\section*{Onsager regression and the two-state relaxation time}

\subsection*{Premises and conventions}

I follow one tagged molecule that interconverts between two forms, $A\rightleftharpoons B$, in a liquid at temperature $T$, and I write $\beta=1/k_{\mathrm B}T$. The derivation rests on five premises.

\paragraph{(P1) Dynamics.} The molecule and the liquid are classical. Their joint phase point $\Gamma$ moves to $\Gamma_t$ in time $t$ under a time-independent Hamiltonian $H$. Angular brackets denote averages over initial points drawn from the canonical density $\rho_0\propto e^{-\beta H}$, and $f(t)$ stands for $f(\Gamma_t)$. The motion conserves $H$ and, by Liouville's theorem, phase volume. It therefore leaves $\rho_0$ unchanged, and averages are stationary:
\begin{equation}
\langle f(t)\rangle=\langle f\rangle,\qquad
\langle f(s)\,g(s+t)\rangle=\langle f(0)\,g(t)\rangle .
\label{eq:stationary}
\end{equation}

\paragraph{(P2) Two states.} A continuous function $q$ of the coordinates divides phase space into $A$, where $q<0$, and $B$, where $q>0$. The surface $q=0$ carries no probability. With $\theta$ the unit step function, I define
\begin{equation}
h_A=\theta(-q),\qquad h_B=1-h_A,\qquad
x_A=\langle h_A\rangle,\qquad x_B=\langle h_B\rangle=1-x_A ,
\end{equation}
and I take both equilibrium fractions to be nonzero. The fluctuation of the indicator is $\delta h_A=h_A-x_A$.

\paragraph{(P3) Preparation.} For $t<0$ the system is in canonical equilibrium with the Hamiltonian $H-\epsilon h_A$, so that a positive $\epsilon$ favours $A$. At $t=0$ the bias is removed and the motion proceeds under $H$. I write $p_A(t)$ and $p_B(t)=1-p_A(t)$ for the probabilities of the two forms in this ensemble.

\paragraph{(P4) Rate law.} Transients within the two states die away on a molecular time scale $\tau_{\mathrm{mol}}$. I represent this by a time $t_m\gg\tau_{\mathrm{mol}}$ such that, for $t\ge t_m$ and every $\epsilon$,
\begin{equation}
\frac{dp_A}{dt}=-k_{AB}\,p_A+k_{BA}\,p_B=-\frac{dp_B}{dt}.
\label{eq:ratelaw}
\end{equation}
The constant $k_{AB}$ belongs to the step $A\to B$ and $k_{BA}$ to the reverse step. Both are positive and independent of $t$ and $\epsilon$. I make no assumption about the form of $p_A(t)$ before $t_m$.

\paragraph{(P5) Rare crossings.} Trajectories cross $q=0$ with a finite, nonzero velocity $\dot q$. The mean number $J$ of crossings from $A$ to $B$ per unit time at equilibrium is finite, and
\begin{equation}
\eta\equiv\frac{J\,t_m}{x_Ax_B}\ll1 .
\label{eq:eta}
\end{equation}

\subsection*{The size of the fluctuation}

The indicator takes the values 0 and 1, so $h_A^2=h_A$. Its variance is then
\begin{equation}
\langle\delta h_A^2\rangle=\langle h_A^2\rangle-x_A^2=x_A-x_A^2=x_Ax_B .
\label{eq:variance}
\end{equation}
I use it to normalise the equilibrium correlation function,
\begin{equation}
C(t)=\frac{\langle\delta h_A(0)\,\delta h_A(t)\rangle}{\langle\delta h_A^2\rangle}
=\frac{\langle h_A(0)\,h_A(t)\rangle-x_A^2}{x_Ax_B},
\label{eq:C}
\end{equation}
where the second form uses $\langle h_A(t)\rangle=x_A$ from Eq.~\eqref{eq:stationary}. Substituting $h_A(t)=1-h_B(t)$ turns the numerator into $x_Ax_B-\langle h_A(0)h_B(t)\rangle$, so that
\begin{equation}
C(t)=1-\frac{\langle h_A(0)\,h_B(t)\rangle}{x_Ax_B}.
\label{eq:Cflip}
\end{equation}
The average on the right is nonnegative and vanishes at $t=0$. Hence $C(0)=1$ and $C(t)\le1$. Since $\delta h_B=-\delta h_A$, the indicator of $B$ has the same correlation function.

\subsection*{Regression of a prepared deviation}

By (P3) the density at $t=0$ is
\begin{equation}
\rho_\epsilon=\rho_0\,\frac{e^{\beta\epsilon h_A}}{\langle e^{\beta\epsilon h_A}\rangle}.
\end{equation}
The exponential equals 1 in $B$ and $e^{\beta\epsilon}$ in $A$, so it is a linear function of the indicator:
\begin{equation}
e^{\beta\epsilon h_A}=1+\mu h_A,\qquad \mu=e^{\beta\epsilon}-1 .
\end{equation}
Its average is $1+\mu x_A$, which is positive because $\mu>-1$. Splitting $1+\mu h_A$ into $(1+\mu x_A)+\mu\,\delta h_A$, I get
\begin{equation}
\rho_\epsilon=\rho_0\left[1+\frac{\mu}{1+\mu x_A}\,\delta h_A\right].
\label{eq:tilt}
\end{equation}

After $t=0$ each initial point moves under $H$, just as it does in the equilibrium ensemble. The bias enters through the weights of the initial points, and the deviation $\Delta p_A(t)=p_A(t)-x_A$ is
\begin{equation}
\Delta p_A(t)=\int d\Gamma\,\rho_\epsilon(\Gamma)\,\delta h_A(\Gamma_t)
=\langle\delta h_A(t)\rangle+\frac{\mu}{1+\mu x_A}\,\langle\delta h_A(0)\,\delta h_A(t)\rangle .
\end{equation}
The first term vanishes by stationarity. With Eqs.~\eqref{eq:variance} and \eqref{eq:C} the second gives
\begin{equation}
\Delta p_A(t)=\frac{\mu\,x_Ax_B}{1+\mu x_A}\,C(t).
\label{eq:response}
\end{equation}
Expanding $\mu=\beta\epsilon+O(\epsilon^2)$ yields the linear-response formula
\begin{equation}
\Delta p_A(t)=\beta\epsilon\,\langle\delta h_A(0)\,\delta h_A(t)\rangle+O(\epsilon^2).
\end{equation}
For $\epsilon\ne0$ I can also divide Eq.~\eqref{eq:response} by its value at $t=0$, and the bias cancels:
\begin{equation}
\frac{\Delta p_A(t)}{\Delta p_A(0)}=C(t).
\label{eq:regression}
\end{equation}
This is Onsager's regression relation: the prepared deviation decays with the same time dependence as the correlation of spontaneous fluctuations. I made no expansion in reaching Eq.~\eqref{eq:regression}, so for the preparation (P3) it holds at any strength of the bias. In the limit $\epsilon\to\infty$ the molecule starts in $A$ with certainty, and Eq.~\eqref{eq:response} becomes
\begin{equation}
p_A(t)=x_A+x_B\,C(t).
\label{eq:pure}
\end{equation}

The argument used two properties of the motion: it preserves $\rho_0$, and after $t=0$ it does not depend on $\epsilon$. It therefore carries over to a Markov process with these properties, once $\delta h_A(\Gamma_t)$ is read as the mean of $\delta h_A$ at time $t$ for a given starting point $\Gamma$.

\subsection*{Solution of the rate law}

I first apply (P4) at $\epsilon=0$. This ensemble is the equilibrium one, so $p_A=x_A$ and $p_B=x_B$ at all times, and the left side of Eq.~\eqref{eq:ratelaw} vanishes. What remains is the condition of detailed balance,
\begin{equation}
k_{AB}\,x_A=k_{BA}\,x_B,\qquad\text{or}\qquad\frac{k_{AB}}{k_{BA}}=\frac{x_B}{x_A}.
\label{eq:balance}
\end{equation}
For general $\epsilon$ I insert $p_A=x_A+\Delta p_A$ and $p_B=x_B-\Delta p_A$ into Eq.~\eqref{eq:ratelaw}:
\begin{equation}
\frac{d\,\Delta p_A}{dt}=(-k_{AB}x_A+k_{BA}x_B)-(k_{AB}+k_{BA})\,\Delta p_A .
\end{equation}
The first bracket is zero by Eq.~\eqref{eq:balance}. The deviation thus decays at the rate
\begin{equation}
\frac{1}{\tau_{\mathrm{rxn}}}=k_{AB}+k_{BA}.
\label{eq:tau}
\end{equation}
The two constants add because an excess of $A$ is an equal deficit of $B$: the forward flow rises and the backward flow falls, and both changes reduce the excess. Integration from $t_m$ gives
\begin{equation}
\Delta p_A(t)=\Delta p_A(t_m)\,e^{-(t-t_m)/\tau_{\mathrm{rxn}}},\qquad t\ge t_m .
\end{equation}
Dividing by $\Delta p_A(0)$ and using Eq.~\eqref{eq:regression} on both sides, I find
\begin{equation}
C(t)=a\,e^{-t/\tau_{\mathrm{rxn}}},\qquad a=C(t_m)\,e^{t_m/\tau_{\mathrm{rxn}}},\qquad t\ge t_m .
\label{eq:amplitude}
\end{equation}
The amplitude $a$ contains the motion before $t_m$, which the rate law leaves open. To fix it I need (P5).

\subsection*{A bound on the amplitude}

Along a trajectory, $\delta(q)\,|\dot q|$ is a sum of delta functions in time, one at each crossing of the dividing surface. The number of crossings from $A$ to $B$ between $t$ and $t+s$ is therefore
\begin{equation}
n(t,t+s)=\int_t^{t+s}dt'\,\delta\big(q(t')\big)\,\dot q(t')\,\theta\big(\dot q(t')\big).
\end{equation}
By stationarity its average is $Js$, with $J=\langle\delta(q)\,\dot q\,\theta(\dot q)\rangle$. The reverse crossings have the same mean frequency, since $\langle h_A(t)\rangle$ is constant. Counting each crossing as a reaction defines the transition-state-theory constants and their relaxation time:
\begin{equation}
k_{AB}^{\mathrm{TST}}=\frac{J}{x_A},\qquad
k_{BA}^{\mathrm{TST}}=\frac{J}{x_B},\qquad
\frac{1}{\tau_{\mathrm{TST}}}=\frac{J}{x_A}+\frac{J}{x_B}=\frac{J}{x_Ax_B}.
\end{equation}
In this notation the parameter of Eq.~\eqref{eq:eta} is $\eta=t_m/\tau_{\mathrm{TST}}$.

For $s>0$ each trajectory obeys
\begin{equation}
h_A(0)\,\big[h_A(t)-h_A(t+s)\big]\le h_A(t)\,h_B(t+s)\le n(t,t+s).
\end{equation}
To check the first inequality, I note that a positive left side equals 1 and requires the molecule to be in $A$ at $t$ and in $B$ at $t+s$, which makes the middle expression 1 as well. The second holds because a continuous path from $A$ to $B$ crosses the surface at least once. Averaging and dividing by $x_Ax_B$ gives
\begin{equation}
C(t)-C(t+s)\le\frac{s}{\tau_{\mathrm{TST}}}.
\label{eq:slope}
\end{equation}

I use this inequality twice. With $t=0$ and $s=t_m$, and with $C\le1$, it gives
\begin{equation}
1-\eta\le C(t_m)\le1 .
\label{eq:Ctm}
\end{equation}
Next I set $t=t_m$, divide by $s$ and let $s\to0^+$. By Eq.~\eqref{eq:amplitude} the left side tends to $C(t_m)/\tau_{\mathrm{rxn}}$, which is thus at most $1/\tau_{\mathrm{TST}}$. Together with the lower bound in Eq.~\eqref{eq:Ctm} this means
\begin{equation}
\frac{t_m}{\tau_{\mathrm{rxn}}}\le\frac{\eta}{1-\eta}.
\label{eq:separation}
\end{equation}
Rare crossings therefore imply the separation of time scales $t_m\ll\tau_{\mathrm{rxn}}$. Inserting Eqs.~\eqref{eq:Ctm} and \eqref{eq:separation} into the definition of $a$, I obtain
\begin{equation}
1-\eta\le a\le\exp\!\left(\frac{\eta}{1-\eta}\right),
\end{equation}
so that $a=1+O(\eta)$.

\subsection*{Result}

Under (P1)--(P5), for $t\ge t_m\gg\tau_{\mathrm{mol}}$,
\begin{equation}
\frac{\langle\delta h_A(0)\,\delta h_A(t)\rangle}{\langle\delta h_A^2\rangle}
=\big[1+O(\eta)\big]\,e^{-t/\tau_{\mathrm{rxn}}},
\label{eq:result}
\end{equation}
where the factor in square brackets is independent of $t$, and
\begin{equation}
\frac{1}{\tau_{\mathrm{rxn}}}=k_{AB}+k_{BA},\qquad
\frac{k_{AB}}{k_{BA}}=\frac{x_B}{x_A},\qquad
\langle\delta h_A^2\rangle=x_Ax_B .
\end{equation}
Solving Eqs.~\eqref{eq:balance} and \eqref{eq:tau} for the two constants, with $x_A+x_B=1$, gives
\begin{equation}
k_{AB}=\frac{x_B}{\tau_{\mathrm{rxn}}},\qquad k_{BA}=\frac{x_A}{\tau_{\mathrm{rxn}}}.
\label{eq:rates}
\end{equation}
One static average and one decay time, both properties of the equilibrium ensemble, thus determine both rate constants.

By Eq.~\eqref{eq:Cflip}, the probability of being in $B$ at time $t$ after starting in equilibrium within $A$ is $x_B[1-C(t)]$. Its derivative for $t\ge t_m$ is
\begin{equation}
\frac{d}{dt}\,\frac{\langle h_A(0)\,h_B(t)\rangle}{x_A}=\frac{x_B}{\tau_{\mathrm{rxn}}}\,C(t)=k_{AB}\,a\,e^{-t/\tau_{\mathrm{rxn}}}.
\end{equation}
In the window $t_m\le t\ll\tau_{\mathrm{rxn}}$, which exists by Eq.~\eqref{eq:separation}, this derivative has a plateau at $k_{AB}$, up to relative corrections of order $\eta$ and $t/\tau_{\mathrm{rxn}}$.

\subsection*{Lumping the two gauche wells}

For $n$-butane I take the dihedral angle $\phi\in(-\pi,\pi]$ of the carbon chain, with $\phi=0$ at the trans conformation. I model the torsion by a trans well and two gauche wells, $g^+$ and $g^-$, and take the equilibrium distribution and the dynamics to be symmetric under $\phi\to-\phi$. With the trans--gauche barriers at $\pm\phi_b$, the choice $q=|\phi|-\phi_b$ makes $A$ the trans well and $B$ the union of the gauche wells.

I have to show that first-order kinetics among three wells is compatible with Eq.~\eqref{eq:ratelaw}. Let $k_{tg}$ be the rate constant from trans into one gauche well, $k_{gt}$ that of the return, and $k_{gg}$ that of direct passage between the gauche wells. Mirror symmetry gives both gauche wells the same constants, so their probabilities $p_\pm$ obey
\begin{align}
\frac{dp_A}{dt}&=-2k_{tg}\,p_A+k_{gt}\,(p_++p_-),\\
\frac{dp_\pm}{dt}&=k_{tg}\,p_A-k_{gt}\,p_\pm-k_{gg}\,(p_\pm-p_\mp).
\end{align}
In the sum $p_B=p_++p_-$ the terms in $k_{gg}$ cancel. The pair $p_A,p_B$ then satisfies Eq.~\eqref{eq:ratelaw} with
\begin{equation}
k_{AB}=2k_{tg},\qquad k_{BA}=k_{gt},\qquad \frac{1}{\tau_{\mathrm{rxn}}}=2k_{tg}+k_{gt}.
\label{eq:lumped}
\end{equation}
The factor 2 counts the two exits from the trans well. Subtracting the equations for $p_\pm$ gives
\begin{equation}
\frac{d}{dt}(p_+-p_-)=-(k_{gt}+2k_{gg})\,(p_+-p_-).
\end{equation}
This second decaying mode does not couple to $p_A$, so its rate is absent from $C(t)$.

\subsection*{Numerical illustration: a model of liquid $n$-butane}

I work at $T=300$~K and quote energies per mole, so that $\beta=1/RT$ with $R$ the gas constant. The assumed potential of mean force is
\begin{equation}
V(\phi)=\frac{V_1}{2}(1-\cos\phi)+\frac{V_3}{2}(1-\cos3\phi),
\end{equation}
with the assumed parameters $V_1=4$~kJ/mol and $V_3=12$~kJ/mol. I represent the action of the liquid by overdamped diffusion of $\phi$, with an assumed constant diffusion coefficient $D=0.2$~rad$^2$/ps. All the numbers below belong to this model.

\paragraph{Equilibrium.} The derivative of the potential is
\begin{equation}
V'(\phi)=\tfrac12\sin\phi\,\big[V_1+3V_3\,(4\cos^2\phi-1)\big].
\end{equation}
Besides the trans minimum at $0$ and the maximum at $\pi$, it vanishes at the barriers $\pm\phi_b$ and the gauche minima $\pm\phi_g$, where
\begin{equation}
\cos\phi_b=-\cos\phi_g=\frac12\sqrt{1-\frac{V_1}{3V_3}}.
\end{equation}
This gives $\phi_b=1.08$~rad with $V(\phi_b)=13.0$~kJ/mol, and $\phi_g=2.06$~rad with $V(\phi_g)=2.97$~kJ/mol. With $u=\beta V$, the equilibrium density and the trans fraction are
\begin{equation}
\rho(\phi)=\frac{e^{-u(\phi)}}{\int_{-\pi}^{\pi}e^{-u}\,d\phi},\qquad
x_A=\int_{-\phi_b}^{\phi_b}\rho\,d\phi .
\end{equation}
Quadrature gives $x_A=0.613$ and $x_B=0.387$, so that $\langle\delta h_A^2\rangle=0.237$.

\paragraph{Dynamics.} The probability density $P(\phi,t)$ is periodic in $\phi$ and obeys the Smoluchowski equation
\begin{equation}
\partial_tP=D\,\partial_\phi\big[e^{-u}\,\partial_\phi(e^{u}P)\big].
\label{eq:smol}
\end{equation}
This Markov process preserves $\rho$, so the regression relation \eqref{eq:regression} holds. A diffusing angle has no finite velocity, so in place of (P4) and (P5) I obtain the exponential decay and its amplitude from the spectrum of Eq.~\eqref{eq:smol}. Substituting $P=\sqrt\rho\,\psi$ gives $\partial_t\psi=-DL\psi$, with
\begin{equation}
L=\left(-\partial_\phi+\frac{u'}{2}\right)\left(\partial_\phi+\frac{u'}{2}\right)=-\partial_\phi^2+W,\qquad
W=\frac{u'^2}{4}-\frac{u''}{2}.
\end{equation}
The two factors are adjoint to each other, so $L$ is self-adjoint and nonnegative, and $\psi_0=\sqrt\rho$ has eigenvalue zero. The even eigenfunctions solve a Sturm--Liouville problem on $[0,\pi]$ with zero slope at both ends. Their eigenvalues are therefore simple, $0=\lambda_0<\lambda_1<\lambda_2<\dots$, and I take the eigenfunctions $\psi_n$ orthonormal on $(-\pi,\pi]$.

To form $\langle\delta h_A(0)\,\delta h_A(t)\rangle$, I propagate the initial function $P=\rho\,\delta h_A$ and integrate the outcome against $\delta h_A$. The corresponding $\psi=\psi_0\,\delta h_A$ is even, and it is orthogonal to $\psi_0$ because $\langle\delta h_A\rangle=0$. Expanding it in the $\psi_n$ gives
\begin{equation}
C(t)=\sum_{n\ge1}w_n\,e^{-D\lambda_nt},\qquad
w_n=\frac{1}{x_Ax_B}\left(\int_{-\phi_b}^{\phi_b}\psi_0\,\psi_n\,d\phi\right)^{2}.
\end{equation}
The weights are nonnegative, and they sum to $C(0)=1$ by Parseval's theorem. I identify
\begin{equation}
\tau_{\mathrm{rxn}}=\frac{1}{D\lambda_1},\qquad \tau_{\mathrm{mol}}=\frac{1}{D\lambda_2},\qquad a=w_1 .
\end{equation}
The term $n=1$ then solves the rate law with the constants of Eq.~\eqref{eq:rates}. The remaining terms have total weight $1-a$, and each decays at least as fast as $e^{-t/\tau_{\mathrm{mol}}}$. Their size relative to the first term is thus bounded by
\begin{equation}
0\le\frac{C(t)}{a\,e^{-t/\tau_{\mathrm{rxn}}}}-1\le\frac{1-a}{a}\,\exp\!\left(-\frac{t}{\tau_{\mathrm{mol}}}+\frac{t}{\tau_{\mathrm{rxn}}}\right).
\label{eq:remainder}
\end{equation}
Dropping these terms, or replacing each of their rates by the slowest one, gives for all $t\ge0$
\begin{equation}
a\,e^{-t/\tau_{\mathrm{rxn}}}\le C(t)\le e^{-t/\tau_{\mathrm{rxn}}}.
\label{eq:sandwich}
\end{equation}

\paragraph{Diagonalisation.} With $b_1=\beta V_1$ and $b_3=\beta V_3$, the product formulas for sines give $W=\sum_{m\ge0}W_m\cos m\phi$, whose nonzero coefficients are
\begin{equation}
\begin{aligned}
W_0&=\frac{b_1^2+9b_3^2}{32}, & W_1&=-\frac{b_1}{4}, & W_2&=\frac{6b_1b_3-b_1^2}{32},\\
W_3&=-\frac{9b_3}{4}, & W_4&=-\frac{3b_1b_3}{16}, & W_6&=-\frac{9b_3^2}{32}.
\end{aligned}
\end{equation}
I use the orthonormal basis $s_j\cos(j\phi)/\sqrt\pi$, with $s_0=1/\sqrt2$ and $s_j=1$ for $j\ge1$, in which
\begin{equation}
L_{ij}=(j^2+W_0)\,\delta_{ij}+\frac{s_is_j}{2}\sum_{m\ge1}W_m\big(\delta_{|i-j|,m}+\delta_{i+j,m}\big).
\end{equation}
Keeping $j=0,\dots,23$, I find $\lambda_1=0.0856$ and $\lambda_2=13.8$. The computed $\psi_0$ reproduces the quadrature value of $x_A$, and a finite-volume discretisation of Eq.~\eqref{eq:smol} with 30 cells on $[0,\pi]$ gives $\lambda_1=0.0856$. The eigenvalues and eigenvectors, with Eqs.~\eqref{eq:rates} and \eqref{eq:lumped}, yield the following values.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Model value\\
\hline
Relaxation time $\tau_{\mathrm{rxn}}$ & 58.4 ps\\
Molecular time $\tau_{\mathrm{mol}}$ & 0.361 ps\\
Amplitude $a$ & 0.9966\\
Trans to either gauche well, $k_{AB}$ & 6.63 ns$^{-1}$\\
Trans to one gauche well, $k_{tg}$ & 3.32 ns$^{-1}$\\
Gauche to trans, $k_{BA}=k_{gt}$ & 10.5 ns$^{-1}$\\
Ratio $k_{AB}/k_{BA}=x_B/x_A$ & 0.633\\
\hline
\end{tabular}
\end{center}

The two time scales differ by a factor of 162. At $t=2$~ps the bound \eqref{eq:remainder} on the fast terms is 14 parts per million, and it decreases from then on. By Eq.~\eqref{eq:sandwich}, the relative difference between $C(t)$ and $e^{-t/\tau_{\mathrm{rxn}}}$ is at no time larger than $1-a$, which is 0.34\%. For an ensemble that starts in equilibrium within the trans well, the limit $\epsilon\to\infty$ of (P3), Eqs.~\eqref{eq:pure} and \eqref{eq:sandwich} place the trans fraction after 100 ps between 0.6822 and 0.6825. It approaches $x_A=0.613$ with the time constant $\tau_{\mathrm{rxn}}=58.4$~ps, which is shorter than both the trans lifetime $1/k_{AB}=151$~ps and the gauche lifetime $1/k_{BA}=95.4$~ps.

Time $t$ runs along a logarithmic axis in the figure, where I plot the rate $-x_B\,dC/dt$ at which this ensemble fills the gauche wells, summed over the eight slowest decaying modes at $T=300$~K and $D=0.2$~rad$^2$/ps. The fast modes raise it above the rate-law term $k_{AB}\,a\,e^{-t/\tau_{\mathrm{rxn}}}$ at first, but they die away within a few $\tau_{\mathrm{mol}}$. The two curves then merge near the plateau value $k_{AB}=6.63$~ns$^{-1}$ and decay together on the scale of $\tau_{\mathrm{rxn}}$.

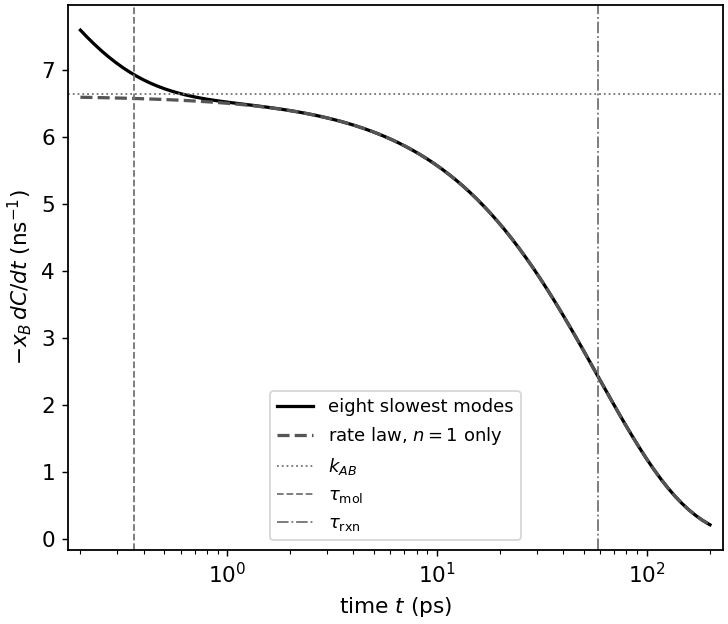

